\section*{Uniform scale factors for fundamentals and zero-point energy: comments on the derivation}

\paragraph{On the symbols.}
Energies are divided by $hc$ and stated as wavenumbers, with $c$ the speed of light. Species $i$ is a diatomic molecule without rotation. Its potential has the harmonic wavenumber $\omega_i$, its fundamental is $\nu_i=G_i(1)-G_i(0)$, and its zero-point energy $Z_i=G_i(0)$ is counted from the potential minimum. A calculation supplies a harmonic wavenumber $w_i>0$, which may differ from $\omega_i$. Sums without limits run over the species. Three factors will be compared:
\begin{equation}
\lambda_\nu=\frac{\sum w_i\nu_i}{\sum w_i^2},\qquad
\lambda_Z=\frac{2\sum w_iZ_i}{\sum w_i^2},\qquad
\lambda_h=\frac{\sum w_i\omega_i}{\sum w_i^2}.
\label{eq:factors}
\end{equation}
They fit the scaled harmonic values to the fundamentals, to the zero-point energies and to the true harmonic wavenumbers. The result to be proved, for Morse oscillators, is
\begin{equation}
\lambda_Z=\tfrac34\lambda_h+\tfrac14\lambda_\nu .
\label{eq:main}
\end{equation}

\paragraph{On ``least squares gives the factor''.}
The criterion is the sum of squared absolute residuals with equal weights, $S(\lambda)=\sum(\lambda w_i-\nu_i)^2$. Expanding and completing the square gives
\begin{equation}
S(\lambda)=\Big(\sum w_i^2\Big)(\lambda-\lambda_\nu)^2+\sum\nu_i^2-\frac{\big(\sum w_i\nu_i\big)^2}{\sum w_i^2}.
\label{eq:square}
\end{equation}
The coefficient of the first term is positive and the other terms do not contain $\lambda$. Hence $\lambda_\nu$ is the unique minimum. Replacing $\nu_i$ by $\omega_i$ gives $\lambda_h$ in the same way.

The factor is also a weighted mean of the individual ratios,
\begin{equation}
\lambda_\nu=\frac{\sum w_i^2\,(\nu_i/w_i)}{\sum w_i^2},
\end{equation}
so a species with a larger $w_i$ has a larger weight, in proportion to $w_i^2$.

\paragraph{On the factor 2 in $\lambda_Z$.}
The harmonic zero-point energy is $w_i/2$, so the quantity to minimise is $\sum(\lambda w_i/2-Z_i)^2$. Equation \eqref{eq:square} applies with $w_i\to w_i/2$ and $\nu_i\to Z_i$. The minimum lies at
\begin{equation}
\lambda_Z=\frac{\sum (w_i/2)Z_i}{\sum (w_i/2)^2}=\frac{2\sum w_iZ_i}{\sum w_i^2},
\end{equation}
because the numerator carries one factor $\tfrac12$ and the denominator two.

\paragraph{On the potential.}
The premise is a Morse potential $V=D(1-e^{-aq})^2$, with $D,a>0$, reduced mass $\mu$ and displacement $q$ extended to the whole real line. Put $y=aq$ and
\begin{equation}
k=\frac{\sqrt{2\mu D}}{\hbar a},\qquad b=\frac{\hbar a^2}{4\pi c\mu}.
\end{equation}
The Hamiltonian divided by $hc$ is then $b\,\mathcal H$, where
\begin{equation}
\mathcal H=-\frac{d^2}{dy^2}+k^2(1-e^{-y})^2 .
\end{equation}
Since $V''(0)=2Da^2$, the harmonic wavenumber is
\begin{equation}
\omega=\frac{1}{2\pi c}\sqrt{\frac{2Da^2}{\mu}}=2kb .
\label{eq:harm}
\end{equation}

\paragraph{On the ground level.}
Define $A_s=d/dy+s-ke^{-y}$ and its adjoint $A_s^\dagger=-d/dy+s-ke^{-y}$. Multiplying out, with the derivative of $s-ke^{-y}$ equal to $ke^{-y}$, gives
\begin{align}
A_s^\dagger A_s&=-\frac{d^2}{dy^2}+s^2-(2s+1)ke^{-y}+k^2e^{-2y},\label{eq:ada}\\
A_sA_s^\dagger&=-\frac{d^2}{dy^2}+s^2-(2s-1)ke^{-y}+k^2e^{-2y}.\label{eq:aad}
\end{align}
For $s=k-\tfrac12$ the first line matches the potential term by term, and
\begin{equation}
\mathcal H=A_s^\dagger A_s+k^2-s^2 .
\end{equation}
The operator $A_s^\dagger A_s$ has no negative expectation value. It has the eigenvalue zero if $A_s\phi=0$ has a normalisable solution. That first-order equation gives $\phi\propto\exp(-sy-ke^{-y})$, which is normalisable for $s>0$. The lowest eigenvalue of $\mathcal H$ is therefore
\begin{equation}
\varepsilon_0=k^2-(k-\tfrac12)^2=k-\tfrac14 .
\end{equation}

\paragraph{On the first excited level.}
Let $A_s^\dagger A_s\psi=\eta\psi$ with $\eta>0$ and $\psi$ normalisable. Then $\|A_s\psi\|^2=\eta\|\psi\|^2$, so $A_s\psi$ does not vanish, and it is an eigenfunction of $A_sA_s^\dagger$ with the same $\eta$. The converse follows by exchanging the two operators. Their positive discrete eigenvalues thus coincide. Comparison of \eqref{eq:aad} with \eqref{eq:ada} at $s-1$ gives
\begin{equation}
A_sA_s^\dagger=A_{s-1}^\dagger A_{s-1}+s^2-(s-1)^2 .
\end{equation}
By the argument used for the ground level, the lowest eigenvalue of this operator is $s^2-(s-1)^2$ if $s>1$. Adding $k^2-s^2$ yields the second level of $\mathcal H$:
\begin{equation}
\varepsilon_1=k^2-(k-\tfrac32)^2=3k-\tfrac94,\qquad k>\tfrac32 .
\end{equation}

\paragraph{On the two different corrections.}
Set $x=1/(2k)$, the anharmonicity constant usually written $x_e$; the condition $k>\tfrac32$ becomes $x<\tfrac13$. With $\omega=2kb$,
\begin{align}
\nu&=b(\varepsilon_1-\varepsilon_0)=b(2k-2)=\omega(1-2x),\label{eq:nu}\\
Z&=b\,\varepsilon_0=b(k-\tfrac14)=\frac{\omega}{2}\Big(1-\frac{x}{2}\Big).\label{eq:z}
\end{align}
Both levels fit $G(v)=\omega(v+\tfrac12)-\omega x(v+\tfrac12)^2$ without an added constant. The square equals $\tfrac14$ at $v=0$ and rises by $2$ from $v=0$ to $v=1$. Relative to the harmonic values $\omega/2$ and $\omega$, the corrections are $x/2$ and $2x$, in the ratio one to four.

\paragraph{On the weights three eighths and one eighth.}
Equation \eqref{eq:nu} gives $\omega x=(\omega-\nu)/2$. Inserted in \eqref{eq:z}, this removes the anharmonicity:
\begin{equation}
Z=\frac{\omega}{2}-\frac{\omega x}{4}=\frac{\omega}{2}-\frac{\omega-\nu}{8}=\frac38\,\omega+\frac18\,\nu .
\label{eq:eighths}
\end{equation}
The weights add up to $\tfrac12$, as they must for $\nu=\omega$.

\paragraph{On passing from one molecule to the fit.}
Equation \eqref{eq:eighths} is linear and has the same coefficients for every species. Multiply it by $2w_i$, sum, and divide by $\sum w_i^2$:
\begin{equation}
\lambda_Z=\frac{2\sum w_i\big(\frac38\omega_i+\frac18\nu_i\big)}{\sum w_i^2}
=\frac34\lambda_h+\frac14\lambda_\nu .
\end{equation}
This is \eqref{eq:main}. The species may have different anharmonicities, and the errors $w_i-\omega_i$ may differ from one species to the next. Both fits must use the same species and equal weights.

\paragraph{On ``nearer unity''.}
If the calculated harmonic wavenumbers are the true ones, $w_i=\omega_i$, then $\lambda_h=1$ and
\begin{equation}
1-\lambda_Z=\tfrac14(1-\lambda_\nu),\qquad
1-\lambda_\nu=\frac{2\sum\omega_i^2x_i}{\sum\omega_i^2}>0 .
\label{eq:quarter}
\end{equation}
The zero-point factor then lies four times nearer unity than the fundamental factor.

For other $w_i$ the order needs a condition. Since $\nu_i<\omega_i$, one has $\lambda_\nu<\lambda_h$, and \eqref{eq:main} places $\lambda_Z$ between them. From
\begin{equation}
(\lambda_Z-1)^2-(\lambda_\nu-1)^2=(\lambda_Z-\lambda_\nu)(\lambda_Z+\lambda_\nu-2)
\end{equation}
and $\lambda_Z>\lambda_\nu$, the zero-point factor is nearer unity if and only if $\lambda_Z+\lambda_\nu<2$, that is,
\begin{equation}
3\lambda_h+5\lambda_\nu<8 .
\label{eq:criterion}
\end{equation}
The condition is met whenever $\lambda_h\le1$.

\paragraph{On several modes.}
For a molecule with nondegenerate modes $p$, take as premise
\begin{equation}
G=\sum_p\omega_p(v_p+\tfrac12)+\sum_{p\le q}x_{pq}(v_p+\tfrac12)(v_q+\tfrac12).
\end{equation}
Here $x_{pq}$ is a wavenumber; the diatomic case has $x_{11}=-\omega x$. Raising $v_p$ from 0 to 1 gives $\nu_p=\omega_p+2x_{pp}+\tfrac12\sum_{q\ne p}x_{pq}$, with $x_{pq}=x_{qp}$. In the sum over $p$ each pair occurs twice, so
\begin{equation}
\sum_p\nu_p=\sum_p\omega_p+2\sum_px_{pp}+\sum_{p<q}x_{pq}.
\end{equation}
The zero-point energy is $Z=\tfrac12\sum_p\omega_p+\tfrac14\sum_px_{pp}+\tfrac14\sum_{p<q}x_{pq}$. Eliminating the diagonal constants leaves
\begin{equation}
Z=\frac38\sum_p\omega_p+\frac18\sum_p\nu_p+\frac18\sum_{p<q}x_{pq}.
\end{equation}
The diatomic weights thus carry over to the mode sums if and only if the off-diagonal constants add up to zero.

\paragraph{On the numbers: four isotopologues of a CO model.}
Take a model diatomic with carbon masses of 12 and 13 amu and oxygen masses of 16 and 18 amu. All four combinations share one Morse potential. For the lightest, assume $\omega=$ 2200 cm$^{-1}$ and $x=$ 0.006. At fixed $D$ and $a$, equation \eqref{eq:harm} gives $\omega\propto\mu^{-1/2}$, and $x=1/(2k)$ gives $x\propto\mu^{-1/2}$. Equations \eqref{eq:nu} and \eqref{eq:z} then yield the following values, with wavenumbers in cm$^{-1}$.

\begin{center}
\begin{tabular}{ccccc}
$m_{\mathrm C}$/amu & $m_{\mathrm O}$/amu & $\omega$ & $\nu$ & $Z$\\ \hline
12 & 16 & 2200.0 & 2173.6 & 1096.7\\
13 & 16 & 2151.1 & 2125.9 & 1072.4\\
12 & 18 & 2147.0 & 2121.8 & 1070.3\\
13 & 18 & 2096.8 & 2072.9 & 1045.4
\end{tabular}
\end{center}

With $w_i=\omega_i$, the fits give $\lambda_\nu=$ 0.98827 and $\lambda_Z=$ 0.99707. The deviations from unity are 0.0117 and 0.00293, in the ratio four to one required by \eqref{eq:quarter}. Using $\lambda_\nu$ in place of $\lambda_Z$ lowers the scaled zero-point energy of the lightest species by
\begin{equation}
(\lambda_Z-\lambda_\nu)\frac{\omega}{2}=\frac38(1-\lambda_\nu)\,\omega ,
\end{equation}
which is 9.67 cm$^{-1}$, or 116 J/mol.

Now let the calculation return $w_i=\beta\omega_i$ with an assumed $\beta=$ 0.985. The numerators in \eqref{eq:factors} scale as $\beta$ and the denominators as $\beta^2$, so every factor is divided by $\beta$. The results are $\lambda_h=$ 1.0152, $\lambda_\nu=$ 1.0033 and $\lambda_Z=$ 1.0123. Here $3\lambda_h+5\lambda_\nu=$ 8.062 exceeds 8, criterion \eqref{eq:criterion} fails, and the fundamental factor is the one nearer unity.

The distance $|\lambda-1|$ of each factor from unity is plotted against $\beta$ for the same four isotopologues, with $x=$ 0.006 held fixed for the lightest. The two curves cross at $\beta=$ 0.9927, where $3\lambda_h+5\lambda_\nu=8$. Below this value the fundamental factor is nearer unity, and above it the zero-point factor is.

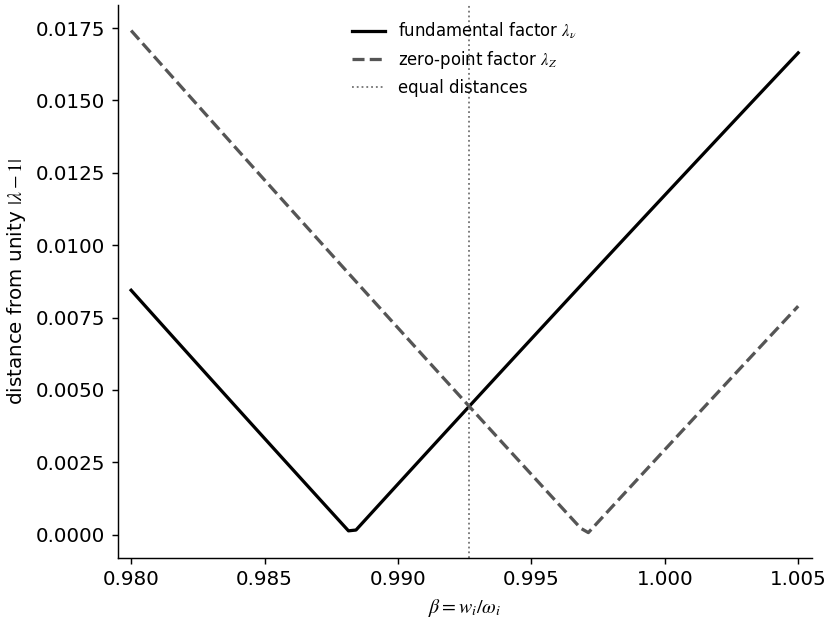

